# Margin comments on the three-phonon linewidth: what "linear in T" assumes

The cubic part of the lattice energy is written

$$H_3=\sum_{\lambda\lambda_1\lambda_2}V_3(\lambda,\lambda_1,\lambda_2)\,A_\lambda A_{\lambda_1}A_{\lambda_2},\qquad A_\lambda=a_\lambda+a^\dagger_{\bar\lambda},$$

where $\bar\lambda$ is the mode with reversed wavevector. $V_3$ is an energy, symmetric in its three arguments, and the sums run over all modes independently. The half width of mode $\lambda$, as an angular frequency, is then

$$\Gamma=\frac{18\pi}{\hbar^2}\sum_{\lambda_1\lambda_2}|V_3|^2\Big\{(1+n_1+n_2)\,\delta(\omega-\omega_1-\omega_2)+2(n_1-n_2)\,\delta(\omega+\omega_1-\omega_2)\Big\},$$

with $n_i=1/(e^{\hbar\omega_i/k_BT}-1)$ and $1/\tau=2\Gamma$. At $T=0$ every $n_i$ vanishes and the decay term alone remains. At high temperature the width is said to be linear in $T$. The comments below follow the assumption behind that last statement, classical occupation of the partner modes, and derive what replaces it. Throughout, $V_3$ and the frequencies are held fixed as $T$ varies.

## Comment 1, at the prefactor: where 18 comes from

Take three different modes. The triple sum in $H_3$ contains each product of their operators in $3!=6$ orders, and the symmetry of $V_3$ makes the six terms equal. The amplitude for $\lambda\to\lambda_1+\lambda_2$ is therefore $6V_3$ times the ladder-operator factors, and its square is

$$36\,|V_3|^2\,N(1+n_1)(1+n_2),$$

where $N$ is the occupation of $\lambda$.

Fermi's golden rule multiplies this by $2\pi/\hbar$ and by a delta function of energy, which equals $\delta(\omega-\omega_1-\omega_2)/\hbar$. A decay into a given pair is one process, but the free sum over $\lambda_1$ and $\lambda_2$ meets it twice, so a factor $1/2$ is needed. The decay prefactor in the population rate is

$$\frac{2\pi}{\hbar^2}\cdot 36\cdot\frac12=\frac{36\pi}{\hbar^2}.$$

This rate is $2\Gamma$, so $\Gamma$ carries $18\pi/\hbar^2$.

In the process $\lambda+\lambda_1\to\lambda_2$ the two partners have different roles. Exchanging them gives a different process, and the factor $1/2$ is absent. That is the origin of the 2 in front of $(n_1-n_2)$.

## Comment 2, at the braces: why sums and differences of occupations

Each process runs both ways. For decay, the net loss of $\lambda$ phonons contains

$$N(1+n_1)(1+n_2)-(N+1)n_1n_2=N(1+n_1+n_2)-n_1n_2 .$$

Let the partners be in equilibrium, and let $n_0$ be the equilibrium value of $N$. With $\omega=\omega_1+\omega_2$, the Bose function obeys $n_0(1+n_1+n_2)=n_1n_2$, so the net loss is $(N-n_0)(1+n_1+n_2)$.

For absorption of a partner, the same subtraction gives

$$Nn_1(1+n_2)-(N+1)(1+n_1)n_2=(N-n_0)(n_1-n_2),$$

because $n_0(n_1-n_2)=(1+n_1)n_2$ when $\omega_2=\omega+\omega_1$. The difference is positive, since the mode of lower frequency has the larger occupation.

Both channels thus relax the excess population exponentially at the rate $1/\tau=2\Gamma$. An amplitude whose square decays at this rate falls as $e^{-\Gamma t}$. Its one-sided Fourier integral has the real part $\Gamma/(\Gamma^2+\Delta^2)$ at detuning $\Delta$, which drops to half its peak at $\Delta=\Gamma$. This makes $\Gamma$ the half width at half maximum.

No high-temperature assumption has been made so far. The Bose factors are complete.

## Comment 3, at "linear in T": where the assumption enters

Write $x_i=\hbar\omega_i/k_BT$ and $x=\hbar\omega/k_BT$. The linear law follows when each partner is given its classical occupation with the half quantum subtracted,

$$n_i\to\frac1{x_i}-\frac12 .$$

In the decay factor the two halves cancel the 1, and in the absorption factor they cancel each other. Energy conservation, $x=x_1+x_2$ for decay and $x=x_2-x_1$ for absorption, then gives the same expression for both:

$$1+n_1+n_2\to\frac{x}{x_1x_2},\qquad n_1-n_2\to\frac{x}{x_1x_2}.$$

Since $x/(x_1x_2)=k_BT\,\omega/(\hbar\omega_1\omega_2)$, the classical width is

$$\Gamma_{\rm cl}=aT,\qquad a=\frac{18\pi k_B\,\omega}{\hbar^3}\sum_{\lambda_1\lambda_2}\frac{|V_3|^2}{\omega_1\omega_2}\Big\{\delta(\omega-\omega_1-\omega_2)+2\,\delta(\omega+\omega_1-\omega_2)\Big\}.$$

The cancellation is easy to lose. Suppose one inserts $n_i\approx1/x_i$ and keeps the 1 in the decay factor. For a decay into two equal halves, $x_1=x_2=x/2$, this gives $1+4/x$ instead of $4/x$, a relative excess of $x/4$. That excess is of first order in $\hbar\omega/k_BT$, whereas the true correction, derived next, is of second order.

## Comment 4, the missing line: the first correction

Define the remainder $f$ by

$$n(x)=\frac1x-\frac12+f(x).$$

Because $n+\frac12=\frac12\coth(x/2)$, the partial-fraction expansion of the hyperbolic cotangent gives

$$f(x)=\sum_{k=1}^{\infty}\frac{2x}{x^2+4\pi^2k^2}.$$

For small $x$ the denominators reduce to $4\pi^2k^2$. With $\sum_k k^{-2}=\pi^2/6$, the leading term is $f\approx x/12$. Therefore

$$1+n_1+n_2\approx\frac{x}{x_1x_2}+\frac{x_1+x_2}{12}=\frac{x}{x_1x_2}\Big(1+\frac{x_1x_2}{12}\Big),$$

$$n_1-n_2\approx\frac{x}{x_1x_2}-\frac{x_2-x_1}{12}=\frac{x}{x_1x_2}\Big(1-\frac{x_1x_2}{12}\Big).$$

The relative corrections have the same form and opposite signs. Quantum statistics raises the decay channel above its classical value and lowers the absorption channel.

Two temperature-independent sums make the result compact. One is the zero-temperature width,

$$\Gamma(0)=\frac{18\pi}{\hbar^2}\sum_{\lambda_1\lambda_2}|V_3|^2\,\delta(\omega-\omega_1-\omega_2).$$

The other is its counterpart for absorption,

$$G_A=\frac{36\pi}{\hbar^2}\sum_{\lambda_1\lambda_2}|V_3|^2\,\delta(\omega+\omega_1-\omega_2).$$

In terms of these,

$$\boxed{\;\Gamma(T)\approx aT+\frac{b}{T},\qquad b=\frac{\hbar\omega}{12k_B}\,\big[\Gamma(0)-G_A\big]\;}$$

There is no constant term. The relative correction to the linear law is $\delta_1=b/(aT^2)$, which falls as $1/T^2$. Its sign tells whether $\Gamma(0)$ or $G_A$ is the larger.

## Comment 5, at the approximation sign: bounds that need no truncation

Every term of the series for $f$ is positive and smaller than its small-$x$ form, so $0<f(x)<x/12$ for $x>0$. The complete decay factor therefore exceeds the classical one by a relative amount between 0 and $x_1x_2/12$.

For absorption the difference $f(x_2)-f(x_1)$ is needed. The slope of $f$ is

$$f'(x)=\sum_{k=1}^{\infty}\frac{2(4\pi^2k^2-x^2)}{(x^2+4\pi^2k^2)^2},$$

which lies between 0 and $1/12$ for $0<x<2\pi$. Hence $0<f(x_2)-f(x_1)<(x_2-x_1)/12$ when $x_2<2\pi$. The absorption factor falls below the classical one by a relative amount between 0 and $x_1x_2/12$.

Now let the spectrum end at a highest frequency $\omega_m$. Write $r=\omega/\omega_m$ and $\theta=\hbar\omega_m/k_BT$. In a decay the partners share $x=r\theta$, so $x_1x_2\le r^2\theta^2/4$. In an absorption $x_2\le\theta$ and $x_1=x_2-r\theta$, so $x_1x_2\le(1-r)\theta^2$. The total relative deviation is an average of the channel deviations with positive weights, the classical contributions. For $\theta<2\pi$ this gives

$$-\frac{(1-r)\,\theta^2}{12}\;\le\;\frac{\Gamma}{\Gamma_{\rm cl}}-1\;\le\;\frac{r^2\theta^2}{48}.$$

The coupling $V_3$ has dropped out of the bounds. They hold for any set of cubic coefficients under the stated premises.

## Comment 6, for aluminium near 800 K: the bounds in numbers

The compiled Debye temperature of aluminium is $\Theta=$ 428 K (listed by Wikipedia, temperature not stated). As a model, the phonon spectrum is assumed to end at $\hbar\omega_m=k_B\Theta$, which is 36.9 meV. At 800 K the thermal energy $k_BT$ is 68.9 meV, so $\theta=\Theta/T=$ 0.535.

Two zone-boundary modes of the model serve as examples. The upper one is assumed to lie at the top of the spectrum, $r=1$. The lower one is assumed to lie at $r=$ 0.6.

- **Upper mode.** Absorption would need a partner above $\omega_m$, so decay is the sole channel. The width lies above the linear law by at most 0.596 percent.
- **Lower mode.** The deviation lies between −0.954 percent and 0.215 percent.

The slip described in Comment 3 can be compared with this. For the upper mode decaying into equal halves, keeping the 1 beside $n_i\approx1/x_i$ would add 13.4 percent to the classical factor. The first correction derived above adds 0.596 percent.

## Comment 7, from bounds to a value: a model of the partners

A definite value needs the distribution of partner frequencies. Assume a Debye density of states, proportional to $\omega_i^2$ for each partner, and a squared coupling proportional to $\omega_1\omega_2$. Assume further that wavevector conservation admits the same fraction of pairs at all partner frequencies. Each pair then has the weight $\omega_1^3\omega_2^3$, and the common factors cancel in the relative correction.

Measure frequencies in units of $\omega_m$. The classical factor contributes $1/(\omega_1\omega_2)$, so the sums in $a$ become

$$P_D=\int_0^r u^2(r-u)^2\,du=\frac{r^5}{30},$$

$$P_A=2\int_0^{1-r}u^2(u+r)^2\,du=2\Big[\frac{s^5}{5}+\frac{rs^4}{2}+\frac{r^2s^3}{3}\Big],\qquad s=1-r.$$

The correction term has no such denominator, and its sums are

$$Q_D=\int_0^r u^3(r-u)^3\,du=\frac{r^7}{140},$$

$$Q_A=2\int_0^{1-r}u^3(u+r)^3\,du=2\Big[\frac{s^7}{7}+\frac{rs^6}{2}+\frac{3r^2s^5}{5}+\frac{r^3s^4}{4}\Big].$$

The first correction is therefore

$$\delta_1=\frac{\theta^2}{12}\,\frac{Q_D-Q_A}{P_D+P_A}.$$

For the upper mode $P_A=Q_A=0$, and the formula reduces to $\delta_1=\theta^2/56$. The table sets $\delta_1$ beside the deviation obtained from the same model with the complete Bose factors.

| Model mode | $T$ (K) | $\delta_1$ (percent) | Complete deviation (percent) |
|---|---:|---:|---:|
| upper, $r=1$ | 800 | 0.511 | 0.510 |
| lower, $r=$ 0.6 | 800 | −0.632 | −0.628 |
| upper, $r=1$ | 428 | 1.79 | 1.78 |
| lower, $r=$ 0.6 | 428 | −2.21 | −2.16 |

At 800 K the correction is below one percent in magnitude for both modes. The last two rows are taken at $T=\Theta$. There the deviation is still below three percent in magnitude, which quantifies "linear above the Debye temperature" for these model modes.

Temperature $T$ is varied in the plot of the complete deviation and the first correction $\delta_1$, with $\Theta=$ 428 K held fixed and the modes kept at $r=1$ (upper) and $r=$ 0.6 (lower). On heating, the two modes approach the linear law from opposite sides. On cooling below $\Theta$, the first correction increasingly overstates the size of the deviation.

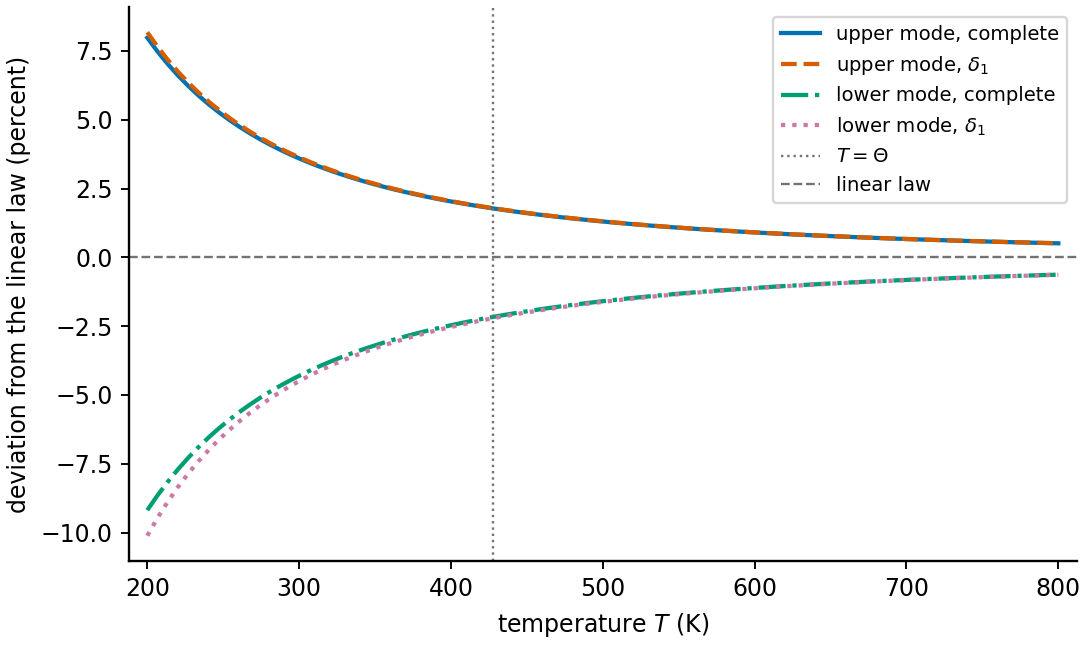

The signs follow from the channels. The upper mode can only decay, and its width lies above the linear law. In the lower mode absorption supplies 93.1 percent of the classical width, and the total lies below the linear law.

Between the two there is a mode without a first correction. Substituting $y=u+r$ gives

$$Q_A=2\int_r^1 y^3(y-r)^3\,dy,$$

which decreases as $r$ grows, while $Q_D$ increases. The two are equal at one value, $r=$ 0.772. In this model, modes above that fraction of $\omega_m$ have a positive first correction, and modes below it a negative one.

## Comment 8, at a straight line drawn through widths

A tangent to $\Gamma(T)=aT+b/T$, extended to $T=0$, meets the axis at

$$\Gamma-T\frac{d\Gamma}{dT}=\frac{2b}{T}.$$

This intercept is not the zero-temperature width. For the upper mode $G_A=0$, and the intercept divided by $\Gamma(0)$ is $\hbar\omega/(6k_BT)=\theta/6$. For a tangent drawn at 800 K this ratio is 0.0892. For the lower mode $b$ is negative, so the intercept is negative although $\Gamma(0)$ is positive.

The local power law tells the same story. From $aT+b/T$,

$$\frac{d\ln\Gamma}{d\ln T}=\frac{1-\delta_1}{1+\delta_1}.$$

At 800 K the exponent is 0.990 for the upper mode and 1.013 for the lower one. With fixed frequencies and fixed cubic coefficients, replacing the classical occupations by Bose factors changes the widths of these model modes by less than one percent at this temperature.